**What is being averaged.** Take nondegenerate electrons in one isotropic parabolic band, with mass $m$, velocity $\mathbf v$ and energy $\varepsilon=mv^2/2$. The energy is measured from the local band edge, so $\varepsilon\ge 0$. At a fixed position and time, integrate the distribution $f(\mathbf v)$ over directions, weight it with the density of states and divide by the electron density $n>0$. This gives an energy distribution $P(\varepsilon)$ with

$$\int_0^\infty P\,d\varepsilon=1,\qquad \langle g\rangle=\int_0^\infty g(\varepsilon)\,P(\varepsilon)\,d\varepsilon .$$

If $f\ge0$, then $P\ge0$. Conversely, a nonnegative $P$ comes from the nonnegative isotropic distribution $f\propto P/\sqrt\varepsilon$. We assume $\langle\varepsilon\rangle>0$ and a finite $\langle\varepsilon^3\rangle$. We admit delta functions in $P$, including one at $\varepsilon=0$, and call them shells.

A set of values $\langle\varepsilon\rangle,\langle\varepsilon^2\rangle,\langle\varepsilon^3\rangle$ is called *realizable* if some $P\ge0$ has these moments. The fluxes are not prescribed in this definition, and no upper bound is placed on $f$.

**Where 3/2, 15/4 and 105/8 come from.** A Maxwellian at temperature $T$ has

$$P_M=\frac{2}{\sqrt\pi}\,\frac{\sqrt\varepsilon}{(k_BT)^{3/2}}\,e^{-\varepsilon/k_BT}.$$

The substitution $u=\varepsilon/k_BT$ turns each moment into a gamma function:

$$\langle\varepsilon^j\rangle_M=(k_BT)^j\,\frac{\Gamma(j+3/2)}{\Gamma(3/2)} .$$

Since $\Gamma(z+1)=z\Gamma(z)$, successive moments gain the factors $3/2$, $5/2$ and $7/2$. The running products are $3/2$, $15/4$ and $105/8$.

**Two definitions and one assumption.** For a general distribution, define the carrier temperature $T$ and the kurtosis parameter $b$ by

$$\langle\varepsilon\rangle=\frac32k_BT,\qquad \langle\varepsilon^2\rangle=\frac{15}{4}(k_BT)^2\,b . \tag{1}$$

Both are positive because $\langle\varepsilon\rangle>0$. The power-law closure is the assumption that, with a fixed real exponent $c$,

$$\langle\varepsilon^3\rangle=\frac{105}{8}(k_BT)^3\,b^{\,c}. \tag{2}$$

At $b=1$ these are the Maxwellian moments whatever the value of $c$. Agreement with equilibrium therefore places no condition on the exponent.

**Why the third moment needs a closure.** The six-moment model multiplies the Boltzmann equation by the weights $1$, $\mathbf v$, $\varepsilon$, $\mathbf v\varepsilon$, $\varepsilon^2$ and $\mathbf v\varepsilon^2$ and integrates over velocity. With the last weight, the streaming term $\mathbf v\cdot\nabla f$ becomes $\nabla\cdot(n\langle\mathbf v\mathbf v\,\varepsilon^2\rangle)$, where the average is taken over $f$. The part of $f$ that is odd in $\mathbf v$ drops out of this average.

Take the even part to be isotropic. The product $v_iv_j$ then averages over directions to $v^2\delta_{ij}/3=2\varepsilon\,\delta_{ij}/(3m)$, and the term becomes

$$\frac{2}{3m}\nabla\big(n\langle\varepsilon^3\rangle\big).$$

The moment $\langle\varepsilon^3\rangle$ is not among the six unknowns, and (2) supplies it.

**Why the temperature drops out.** Put $x=\varepsilon/\langle\varepsilon\rangle$ and $\mu_j=\langle x^j\rangle$. Dividing (1) and (2) by the matching powers of $\tfrac32k_BT$ gives

$$\mu_0=\mu_1=1,\qquad \mu_2=\frac53\,b,\qquad \mu_3=\frac{35}{9}\,b^{\,c}. \tag{3}$$

Rescaling the energy by a positive factor keeps a distribution nonnegative and keeps it on the half-line. Realizability is thus a property of the pair $(b,c)$.

**The first bound is a variance.** A nonnegative function has a nonnegative average over $P\ge0$. Apply this to $(x-1)^2$:

$$V\equiv\langle(x-1)^2\rangle=\mu_2-1=\frac53\Big(b-\frac35\Big)\ge0 .$$

Hence

$$b\ge\frac35 . \tag{4}$$

The closure (2) was not used in this step.

**The second bound comes from the band edge.** Because $x\ge0$, the cubic $x(x-a)^2$ is nonnegative for every real $a$. Expand its average, use $\mu_1=1$ and complete the square:

$$\langle x(x-a)^2\rangle=\mu_3-2a\mu_2+a^2=(a-\mu_2)^2+\mu_3-\mu_2^2 .$$

The right side is smallest at $a=\mu_2$, so this choice gives the strongest condition of the family:

$$D\equiv\langle x(x-\mu_2)^2\rangle=\mu_3-\mu_2^2\ge0 .$$

In unscaled form this reads $\langle\varepsilon^3\rangle\ge\langle\varepsilon^2\rangle^2/\langle\varepsilon\rangle$. Inserting (3) gives

$$D=\frac{35}{9}b^{\,c}-\frac{25}{9}b^2=\frac{35}{9}\,b^2\Big(b^{\,c-2}-\frac57\Big).$$

The prefactor is positive, so

$$b^{\,c-2}\ge\frac57 . \tag{5}$$

**What equality means.** If a nonnegative function has zero average, all the weight of $P$ lies on the zeros of that function.

For $D=0$ the weight therefore lies at $x=0$ and $x=\mu_2$. The condition $\mu_1=1$ fixes the weight at $x=\mu_2$ as $1/\mu_2$, which leaves $1-1/\mu_2$ at the band edge.

For $V=0$ all the weight lies at $x=1$. Then $\mu_3=1$, and $D=0$ follows. The case $V=0$, $D>0$ satisfies both (4) and (5) and yet belongs to no distribution. At $b=3/5$, realizability requires equality in (5).

**Why there is no third bound.** Let $V>0$. We construct a distribution of two shells that has the moments (3). Define

$$q(x)=x^2-sx+p,\qquad p=\frac DV,\qquad s=\mu_2+p .$$

Then $q(1)=1-\mu_2=-V<0$. Since $q$ is positive at large $|x|$, it has two real roots with $x_-<1<x_+$. Place weights $w_\pm$ at these roots:

$$x_\pm=\frac{s\pm\sqrt{s^2-4p}}{2},\qquad w_-=\frac{x_+-1}{x_+-x_-},\qquad w_+=\frac{1-x_-}{x_+-x_-}. \tag{6}$$

Both weights are positive, and direct addition gives $w_-+w_+=1$ and $w_-x_-+w_+x_+=1$. Because $q$ vanishes on both shells, $\langle q\rangle=0$ and $\langle xq\rangle=0$. These two relations give the remaining moments:

$$\langle x^2\rangle=s-p=\mu_2,$$

$$\langle x^3\rangle=s\mu_2-p=\mu_2^2+pV=\mu_2^2+D=\mu_3 .$$

It remains to check that the lower shell is not below the band edge. The product of the roots is $x_-x_+=D/V$, and $x_+>1$, so $x_-$ has the sign of $D$. For $D\ge0$ the construction is therefore an admissible distribution. Together with the equality cases, this proves that the moments are realizable if and only if

$$\big(V>0\ \text{ and }\ D\ge0\big)\quad\text{or}\quad V=D=0 . \tag{7}$$

**The shells can be broadened.** Suppose $V>0$ and $D>0$. Let $y$ be uniformly distributed on $[1-\eta,1+\eta]$, with $0<\eta<1$. Integration gives $\langle y\rangle=1$, $\langle y^2\rangle=1+\eta^2/3$ and $\langle y^3\rangle=1+\eta^2$.

Use (6) to build an independent two-shell variable $z$ with mean 1, second moment $\mu_2/(1+\eta^2/3)$ and third moment $\mu_3/(1+\eta^2)$. By continuity, its $V$ and $D$ are positive for small enough $\eta$, so both of its shells lie at positive energy.

Moments of independent factors multiply, so $x=yz$ has the moments (3). Its distribution is a sum of two rectangles. Strict inequalities in (4) and (5) can thus be met by a bounded $P$, whereas equality in either forces shells.

**Solving for the kurtosis: the inequality turns round at $c=2$.** The logarithm of (5) is

$$(c-2)\ln b\ge-\ln\frac75 . \tag{8}$$

For $c\ne2$, equality holds at

$$b_0(c)=\Big(\frac57\Big)^{1/(c-2)}=\Big(\frac75\Big)^{1/(2-c)} .$$

For $c<2$, division by the negative number $c-2$ reverses the inequality. The result is an upper bound, $b\le b_0$, with $b_0>1$.

For $c=2$, condition (5) reads $1\ge5/7$ and holds for every $b$.

For $c>2$, the result is a lower bound, $b\ge b_0$. As $c$ increases from 2, $b_0$ rises monotonically from 0 towards 1. It reaches the variance limit $3/5$ at

$$c_*=2+\frac{\ln(7/5)}{\ln(5/3)},$$

which equals 2.659. At this exponent $b=3/5$ gives $V=D=0$. Criterion (7) therefore becomes:

| Exponent | Realizable values of $b$ |
|---|---|
| $c<2$ | $3/5<b\le b_0(c)$ |
| $2\le c<c_*$ | $b>3/5$ |
| $c\ge c_*$ | $b\ge b_0(c)$ |

The closure is realizable for every $b>3/5$ if and only if $2\le c\le c_*$. The choice $c=3$ lies above $c_*$ and permits only $b\ge5/7$, so it excludes the interval $3/5<b<5/7$ although the variance is positive there. The choice $c=1$ permits only $3/5<b\le7/5$.

The ratio $\mu_3/\mu_2^2=\tfrac75b^{\,c-2}$ of the closure's third moment to the least value allowed by $D\ge0$ is plotted against $b$ for $c=1$, $2$, $c_*$ and $3$. To the right of the line $V=0$, a state is realizable where its curve lies on or above the line $D=0$. The curve for $c=1$ falls through this line at $b=7/5$ and that for $c=3$ rises through it at $b=5/7$, while the curve for $c=2$ stays above it and that for $c_*$ passes through the corner $V=D=0$.

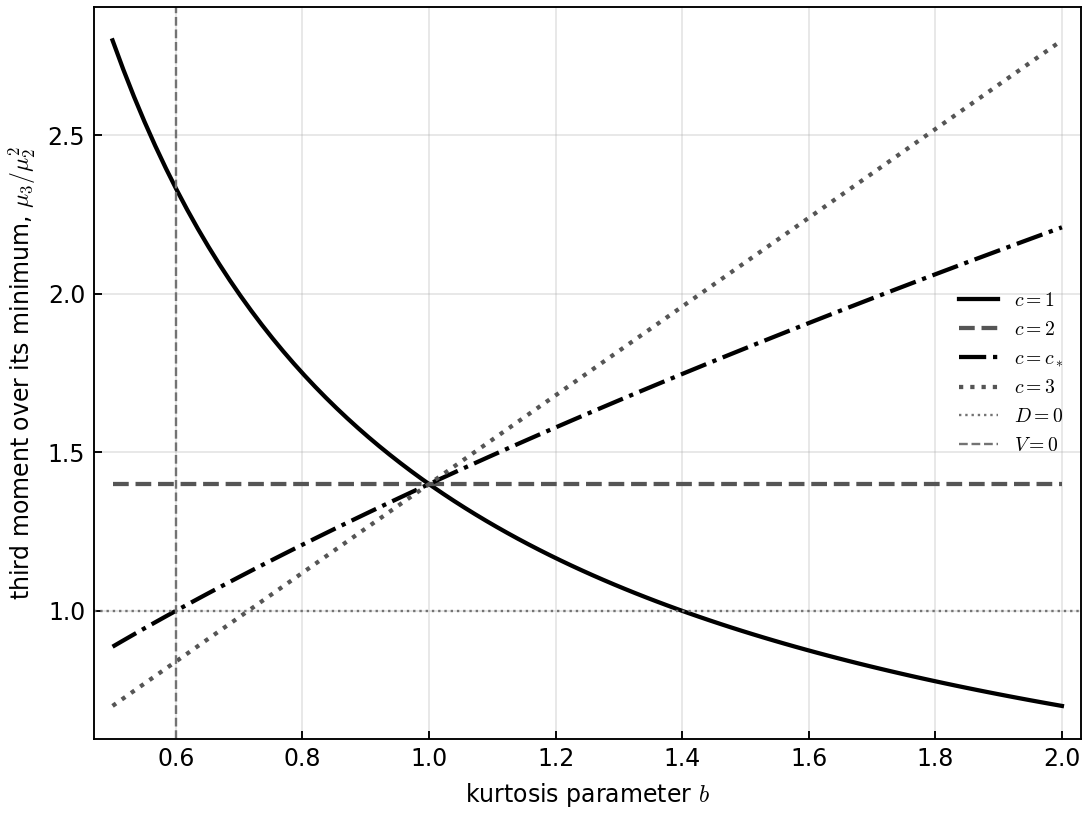

**Illustration: a silicon drain junction.** Model the electrons at a point of the junction by the parabolic band above, with $b$ = 2 and $c$ = 1. Take an assumed carrier temperature of 1200 K. The energies below belong to this model, and no material constant enters them.

Equations (1) give $\langle\varepsilon\rangle$ = 0.155 eV and $\langle\varepsilon^2\rangle$ = 0.0802 eV². The scaled variance is $V$ = 2.33, so (4) is satisfied.

A nonnegative distribution with these two moments needs $\langle\varepsilon^3\rangle$ of at least $\langle\varepsilon^2\rangle^2/\langle\varepsilon\rangle$ = 0.0415 eV³. The closure (2) supplies 0.0290 eV³, which is the fraction $\tfrac75b^{\,c-2}$ = 0.70 of that minimum. Accordingly $D$ = −3.33 is negative, and $b$ exceeds the upper bound $b_0$ = 1.4. The state is not realizable.

Construction (6) shows how it fails. It reproduces the three moments with a weight of 0.516 at 0.385 eV and a weight of 0.484 at −0.0893 eV. The second energy lies below the band edge.

The same $T$ and $b$ are realizable with another third moment. Since $\ln b>0$ here, (8) can be solved for the exponent:

$$c\ge2-\frac{\ln(7/5)}{\ln b}.$$

The smallest admissible exponent at this point of the junction is therefore 1.515. At that exponent $D=0$, and the distribution has the fraction $1/\mu_2$ = 0.30 of the electrons at $\mu_2\langle\varepsilon\rangle$ = 0.517 eV and the rest at the band edge. Each larger exponent gives $V>0$ and $D>0$ and is realized by a bounded nonnegative distribution.